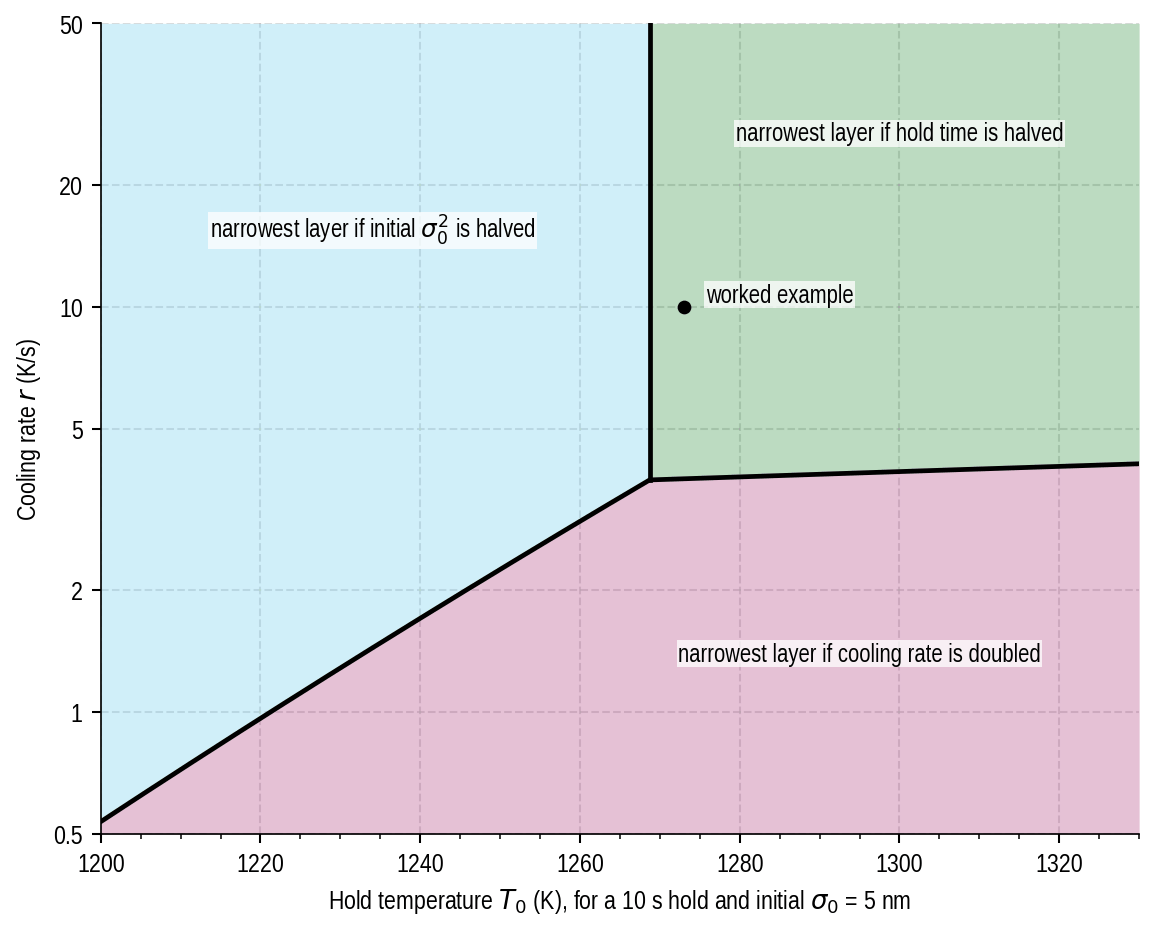

We have a thin boron layer in lightly doped silicon, held hot for ten seconds, then cooled linearly. You may halve its initial variance, halve the hold, or double the cooling rate. Which leaves the narrowest layer?

In a model where the diffusivity $D$ depends only on temperature, the final variance is

$$\sigma^2=\sigma_0^2+2D(T_0)\,(t_h+t_c).$$

Here $t_h$ is the hold time, and $t_c$ is the time at $T_0$ that would spread the layer as much as the cooling does. Since $t_c\propto1/r$, each option halves one term. The colour tells you which term is largest.

Now follow the border between green and magenta. It hardly climbs, though $D$ grows about fourfold along it. Hold and cooling both carry the factor $D(T_0)$, so it cancels from their contest. The starting width carries no such factor, hence the steep border on the left.

On the green–magenta border, $t_c=t_h=10$ s. Read its rate directly below the black dot, then go up to the dot's 10 K/s: $t_c$ shrinks in proportion, to just under 4 s.

Finally, find the point where all three colours meet. Each term there is 25 nm², so $\sigma=\sqrt{75}\approx8.7$ nm. Any of the three options brings it to $\sqrt{62.5}\approx7.9$ nm. Choose the cheapest.